# The sandwich formula and the Cartesian product-operator rules

The evolution of two weakly coupled spins 1/2 reduces to rotations in planes spanned by pairs of operators. Every such rotation follows from one matrix identity, the sandwich formula. At each **Predict**, write down your answer before reading on.

## 1. Premises and conventions

**P1. The spins.** Two nuclei, $I$ and $S$, each have spin 1/2. Their angular momenta are measured in units of $\hbar$ and act on a four-dimensional space as

$$I_a=\tfrac12\,\sigma_a\otimes\sigma_0,\qquad S_a=\tfrac12\,\sigma_0\otimes\sigma_a,\qquad a=x,y,z .$$

Here $\sigma_0$ is the $2\times2$ unit matrix. The Pauli matrices obey

$$\sigma_a\sigma_b=\delta_{ab}\,\sigma_0+i\sum_c\epsilon_{abc}\,\sigma_c ,\tag{1}$$

where $\epsilon_{abc}$ is the antisymmetric symbol with $\epsilon_{xyz}=1$. With $\mathbf 1$ for the $4\times4$ unit matrix, it follows that

$$[I_x,I_y]=iI_z,\qquad [I_a,S_b]=0,\qquad I_a^2=S_a^2=\tfrac14\mathbf 1 .\tag{2}$$

The first relation also holds for cyclic permutations of $x,y,z$, and for $S$ in place of $I$.

**P2. The dynamics.** Hamiltonians are divided by $\hbar$, so they have the unit of angular frequency. There is no relaxation, and $H$ is constant during each time interval. The density operator obeys the Liouville–von Neumann equation $\dot\rho=-i[H,\rho]$, whose solution is

$$\rho(t)=e^{-iHt}\,\rho(0)\,e^{iHt} .\tag{3}$$

Expectation values are $\langle Q\rangle=\mathrm{Tr}(\rho Q)$. We write $\rho=\tfrac14\mathbf 1+pD$, with $D$ traceless and Hermitian, and with a constant $p>0$ small enough that $\rho$ has no negative eigenvalue. The unit matrix is unchanged by (3), so $D$ obeys (3) by itself.

**P3. Weak coupling.** A static field along $z$ gives the Zeeman terms $\omega_II_z+\omega_SS_z$, with signed Larmor frequencies. The coupling constant $J$ is in hertz and is taken positive. We assume $|\omega_I-\omega_S|\gg2\pi J$ and, as a premise, replace the isotropic coupling $2\pi J\,\mathbf I\cdot\mathbf S$ by its part $2\pi J\,I_zS_z$. Each spin is described in a frame rotating about $z$ at its own reference frequency. These rotations commute with all the retained terms, so they replace the Larmor frequencies by the offsets $\Omega_I$ and $\Omega_S$ from the references:

$$H=\Omega_II_z+\Omega_SS_z+2\pi J\,I_zS_z .\tag{4}$$

**P4. Ideal pulses.** During a pulse of length $\tau$ on spin $I$, the Hamiltonian is taken to be $\omega_1I_x$ or $\omega_1I_y$, with offsets and coupling omitted. The flip angle is $\beta=\omega_1\tau$. Pulses on $S$ are defined in the same way.

## 2. The sandwich formula

Equation (3) places an operator between two exponentials. To evaluate such a sandwich, let $A$, $B$ and $C$ be finite square matrices that commute cyclically:

$$[A,B]=iC,\qquad [B,C]=iA,\qquad [C,A]=iB .\tag{5}$$

For real $\theta$ define

$$f(\theta)=e^{-i\theta A}Be^{i\theta A},\qquad g(\theta)=e^{-i\theta A}Ce^{i\theta A} .$$

> **Predict.** Differentiate $f$ with respect to $\theta$. Which commutator appears, and can the result be written in terms of $g$?

The power series of the exponential gives $\frac{d}{d\theta}e^{\pm i\theta A}=\pm iA\,e^{\pm i\theta A}$, and $A$ commutes with its own exponential. The product rule therefore puts $-iA$ on the left of $B$ and $+iA$ on its right:

$$f'(\theta)=e^{-i\theta A}\,(-i)[A,B]\,e^{i\theta A}=g(\theta),$$

because $(-i)(iC)=C$.

> **Predict.** Repeat the step for $g$. Is $g'$ equal to $+f$ or to $-f$?

Reversing the last commutator in (5) gives $[A,C]=-iB$. Since $(-i)(-iB)=-B$,

$$g'(\theta)=e^{-i\theta A}\,(-i)[A,C]\,e^{i\theta A}=-f(\theta).$$

Together the two equations give $f''=-f$, with initial values $f(0)=B$ and $f'(0)=C$. Each matrix element of $f$ thus obeys the harmonic-oscillator equation, whose solution is fixed uniquely by its initial value and slope. This proves the **sandwich formula**:

$$\boxed{e^{-i\theta A}\,B\,e^{i\theta A}=B\cos\theta+C\sin\theta}\tag{6}$$

Its derivative gives the companion relation

$$e^{-i\theta A}\,C\,e^{i\theta A}=C\cos\theta-B\sin\theta .\tag{7}$$

The operator $A$ thus generates a rotation through $\theta$ in the plane of $B$ and $C$. The proof used the first and third commutators of (5). When the second holds as well, the roles can be permuted cyclically, and each of the three operators rotates the other two.

If instead $[A,B]=0$, the same differentiation gives $f'=0$, and $B$ is unchanged.

## 3. A basis in which the formula applies

Consider the sixteen **Cartesian product operators** $\tfrac12\sigma_\mu\otimes\sigma_\nu$, with $\mu,\nu=0,x,y,z$. In terms of the spins they are

$$\tfrac12\mathbf 1,\qquad I_a,\qquad S_b,\qquad 2I_aS_b .$$

Label them $P_r$. Equation (1) gives $\mathrm{Tr}(\sigma_\mu\sigma_\nu)=2\delta_{\mu\nu}$, and the trace of a tensor product is the product of the traces. Hence

$$\mathrm{Tr}(P_rP_s)=\delta_{rs},\qquad P_r^2=\tfrac14\mathbf 1 .\tag{8}$$

The factor 2 in $2I_aS_b$ gives the two-spin operators the same norm as the one-spin operators. Sixteen orthonormal matrices span the space of $4\times4$ matrices, so

$$D=\sum_rd_rP_r,\qquad d_r=\mathrm{Tr}(DP_r).$$

Equation (3) is linear. Once we know how each basis operator evolves, we therefore know how any state evolves.

> **Predict.** Take two basis operators $A$ and $B$ that do not commute. Must they belong to a cyclic triple of the form (5)? Start by asking what happens when their order is exchanged.

By (1), any two of the matrices $\sigma_\mu$ either commute or anticommute. Exchanging two tensor products multiplies the signs from the two factors, so two basis operators also either commute or anticommute. In the second case $BA=-AB$, and we define

$$C=-i[A,B]=-2iAB .$$

The first relation of (5) then holds by definition. Anticommutation and $A^2=B^2=\tfrac14\mathbf 1$ give the other two:

$$[C,A]=-2i\,(ABA-A^2B)=4iA^2B=iB,$$

$$[B,C]=-2i\,(BAB-AB^2)=4iAB^2=iA .$$

By (1), $C$ is a basis operator times a phase factor. It is also Hermitian, being $-i$ times the commutator of two Hermitian matrices, so that factor is $+1$ or $-1$.

We now have a rule for every pair of basis operators. **Under the propagator $e^{-i\theta A}$, an operator $B$ that commutes with $A$ stays fixed. Otherwise it becomes $B\cos\theta+C\sin\theta$, with $C=-i[A,B]$.** An arrow will denote this transformation.

## 4. Offsets and pulses

For the offset term of spin $I$, take $A=I_z$ and $\theta=\Omega_It$. The triple $(I_z,I_x,I_y)$ is cyclic by (2), so (6) and (7) give

$$\begin{aligned}I_x&\to I_x\cos\Omega_It+I_y\sin\Omega_It,\\ I_y&\to I_y\cos\Omega_It-I_x\sin\Omega_It .\end{aligned}\tag{9}$$

A positive angle is thus a right-handed rotation about $z$.

> **Predict.** Starting from $I_z$, which pulse produces $+I_x$: a $\pi/2$ pulse about $x$ or one about $y$?

For a $y$ pulse the cyclic triple is $(I_y,I_z,I_x)$, and for an $x$ pulse it is $(I_x,I_y,I_z)$. Therefore

$$\begin{aligned}y\text{ pulse:}\quad I_z&\to I_z\cos\beta+I_x\sin\beta,\\ x\text{ pulse:}\quad I_y&\to I_y\cos\beta+I_z\sin\beta,\\ I_z&\to I_z\cos\beta-I_y\sin\beta .\end{aligned}\tag{10}$$

The $\pi/2$ pulse about $y$ produces $+I_x$, and the one about $x$ produces $-I_y$.

Products transform factor by factor, because $U(PQ)U^\dagger=(UPU^\dagger)(UQU^\dagger)$ for unitary $U$. A rotation of spin $I$ therefore acts on the first factor of $2I_aS_b$ and leaves $S_b$ unchanged.

## 5. The coupling

Set both offsets to zero, so that $H=2\pi J\,I_zS_z$, and start from $D(0)=I_x$.

> **Predict.** Write $Ht$ as $\theta A$, with $A$ a basis operator. Is the angle $2\pi Jt$ or $\pi Jt$?

The basis operator is $2I_zS_z$, which absorbs the factor 2:

$$A=2I_zS_z,\qquad \theta=\pi Jt .$$

> **Predict.** Find the operator $C$ into which $I_x$ turns. Then check that the triple closes, and locate the step that needs $S$ to be a spin 1/2.

Since $S_z$ commutes with every component of $I$, it can be taken out of each commutator:

$$[2I_zS_z,\;I_x]=2[I_z,I_x]\,S_z=i\,2I_yS_z,$$

$$[I_x,\;2I_yS_z]=2[I_x,I_y]\,S_z=i\,2I_zS_z,$$

$$[2I_yS_z,\;2I_zS_z]=4[I_y,I_z]\,S_z^2=iI_x .$$

The last line uses $S_z^2=\tfrac14\mathbf 1$, which is where the spin of $S$ enters. The triple $(2I_zS_z,\,I_x,\,2I_yS_z)$ is cyclic, and (6) gives

$$\boxed{I_x\to I_x\cos\pi Jt+2I_yS_z\sin\pi Jt}\tag{11}$$

For $I_y$ the commutator is $[2I_zS_z,I_y]=-i\,2I_xS_z$, so its partner is $C=-2I_xS_z$. Applying (6) and (7) to both triples completes the coupling rules for spin $I$:

$$\begin{aligned}2I_yS_z&\to2I_yS_z\cos\pi Jt-I_x\sin\pi Jt,\\ I_y&\to I_y\cos\pi Jt-2I_xS_z\sin\pi Jt,\\ 2I_xS_z&\to2I_xS_z\cos\pi Jt+I_y\sin\pi Jt .\end{aligned}\tag{12}$$

The coupling is symmetric in the two spins, so exchanging the letters $I$ and $S$ gives the four rules for $S_x$, $S_y$, $2I_zS_x$ and $2I_zS_y$.

> **Predict.** Both factors of $2I_xS_x$ are transverse. Does this operator evolve under the coupling?

It does not. Moving $2I_zS_z$ past it gives one minus sign from $I_zI_x=-I_xI_z$ and another from $S_zS_x=-S_xS_z$, so the two operators commute. The same holds for $2I_xS_y$, $2I_yS_x$ and $2I_yS_y$. The operators $\tfrac12\mathbf 1$, $I_z$, $S_z$ and $2I_zS_z$ are diagonal and also commute with the coupling. All sixteen basis operators are now accounted for: eight stay fixed, and eight rotate in four planes.

## 6. What antiphase means

The operators $\Pi_\pm=\tfrac12\mathbf 1\pm S_z$ project onto the states of $S$ with magnetic quantum number $m=\pm\tfrac12$. In terms of them,

$$I_x=I_x\Pi_++I_x\Pi_-,\qquad 2I_yS_z=I_y\Pi_+-I_y\Pi_- .$$

In the first operator the $I$ polarization points the same way for both states of $S$, and we call it **in-phase**. In the second it points along $+y$ for one state and along $-y$ for the other, and we call it **antiphase**.

> **Predict.** Within the subspace of fixed $m$, the coupling acts like an offset of spin $I$. How large is that offset, and does it reproduce (11)?

Replacing $S_z$ by $m$ turns the coupling into $2\pi Jm\,I_z$. By (9), in that subspace

$$I_x\to I_x\cos(2\pi Jmt)+I_y\sin(2\pi Jmt).$$

For $m=\pm\tfrac12$ the cosine equals $\cos\pi Jt$ and the sine equals $2m\sin\pi Jt$. Restoring $S_z$ in place of $m$ gives (11) again. The two halves of the polarization turn in opposite senses, each through the angle $\pi Jt$.

> **Predict.** When does the state first become fully antiphase, and what is it after twice that time?

The in-phase coefficient in (11) first vanishes at $\pi Jt=\pi/2$, where the antiphase coefficient is 1. Hence

$$\boxed{D(t_a)=2I_yS_z\quad\text{at}\quad t_a=\frac1{2J}}\tag{13}$$

At $t=1/J$ the state is $-I_x$, and at $t=2/J$ it has returned to $I_x$. At $t_a$ the orthogonality (8) makes every component of $\langle\mathbf I\rangle$ and $\langle\mathbf S\rangle$ vanish, while the correlation $\langle2I_yS_z\rangle$ equals $p$. The norm $\mathrm{Tr}(D^2)=\cos^2\pi Jt+\sin^2\pi Jt$ stays equal to 1 throughout.

## 7. Offset and coupling together

> **Predict.** Under the full Hamiltonian (4), does it matter whether the offset rule or the coupling rule is applied first?

The three terms of (4) commute, so $e^{-iHt}$ factors into three exponentials that may be applied in any order. The $S$ offset leaves both operators in (11) unchanged. Applying (9) to their $I$ factors gives

$$\begin{aligned}I_x\to{}&\cos\pi Jt\,\big(I_x\cos\Omega_It+I_y\sin\Omega_It\big)\\&+\sin\pi Jt\,\big(2I_yS_z\cos\Omega_It-2I_xS_z\sin\Omega_It\big).\end{aligned}\tag{14}$$

Define the normalized signal of spin $I$ as $M(t)=\mathrm{Tr}[D(t)(I_x+iI_y)]$. By (8), it is the coefficient of $I_x$ plus $i$ times the coefficient of $I_y$. For $D(0)=I_x$, equation (14) gives

$$M(t)=e^{i\Omega_It}\cos\pi Jt=\tfrac12e^{i(\Omega_I+\pi J)t}+\tfrac12e^{i(\Omega_I-\pi J)t}.$$

The signal contains two lines of equal amplitude at the frequencies $\Omega_I/2\pi\pm J/2$, a doublet with splitting $J$.

> **Predict.** The state $D(0)=2I_yS_z$ has $M(0)=0$. Does its signal remain zero?

By (12), the coupling generates the in-phase term $-I_x\sin\pi Jt$, which the offset then rotates. Thus

$$M(t)=-e^{i\Omega_It}\sin\pi Jt=\tfrac i2e^{i(\Omega_I+\pi J)t}-\tfrac i2e^{i(\Omega_I-\pi J)t}.$$

The same two frequencies appear, now with amplitudes of opposite sign.

The sandwich formula (6) holds for any finite matrices that satisfy (5). The spin rules (9) to (14) hold under P1 to P4: two spins 1/2, weak coupling, no relaxation and ideal pulses.

## 8. Numerical illustration

Model the $^{13}\mathrm C$–$^1\mathrm H$ pair of formic acid as two isolated spins 1/2 obeying P1 to P4, with $I$ the proton and $S$ the carbon nucleus. Take an assumed coupling constant $J$ = 220 Hz and set both offsets to zero. The numbers below belong to this model.

A $\pi/2$ pulse about $y$ turns $D=I_z$ into $I_x$ at $t=0$. The proton signal then consists of two lines, 110 Hz above and below the reference frequency.

> **Predict.** Estimate the time at which the state is first fully antiphase. If the evolution is stopped at 2 ms, is the antiphase coefficient still close to 1?

Equation (13) gives $t_a$ = 2.27 ms. The coefficients in (11) develop as follows.

| Time (ms) | Angle $\pi Jt$ (rad) | Coefficient of $I_x$ | Coefficient of $2I_yS_z$ |
|---|---|---|---|
| 0 | 0 | 1 | 0 |
| 1.00 | 0.691 | 0.771 | 0.637 |
| 2.00 | 1.382 | 0.187 | 0.982 |
| 2.27 | $\pi/2$ | 0 | 1 |
| 3.00 | 2.073 | -0.482 | 0.876 |
| 4.55 | $\pi$ | $-1$ | 0 |

To see the effect of a timing error, put $t=t_a+\delta$. The two coefficients become

$$\cos\pi Jt=-\sin\pi J\delta,\qquad \sin\pi Jt=\cos\pi J\delta .$$

The in-phase remainder is of first order in $\delta$, whereas the loss of antiphase amplitude is of second order. Stopping at 2 ms, which is 12 % short of $t_a$, leaves an in-phase coefficient of 0.187 but lowers the antiphase coefficient by just 1.8 %. After a further 0.273 ms, at $t_a$ = 2.27 ms, the in-phase term vanishes and the state of the model pair is $D=2I_yS_z$.

The coefficients of $I_x$ and $2I_yS_z$ in (11) are plotted against time for $J$ = 220 Hz and zero offsets, as the state turns from $I_x$ through $2I_yS_z$ to $-I_x$. At $t_a$ the antiphase curve has a flat maximum, while the in-phase curve crosses zero at its steepest. An early stop at 2 ms therefore costs little antiphase amplitude but leaves a sizeable in-phase remainder.

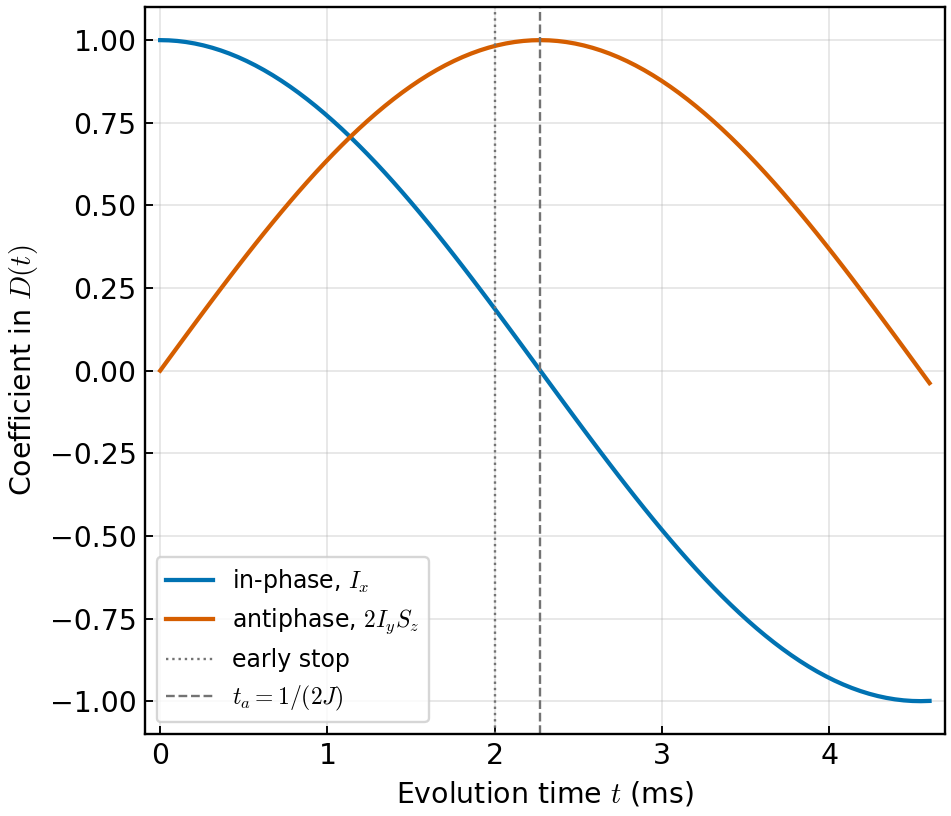

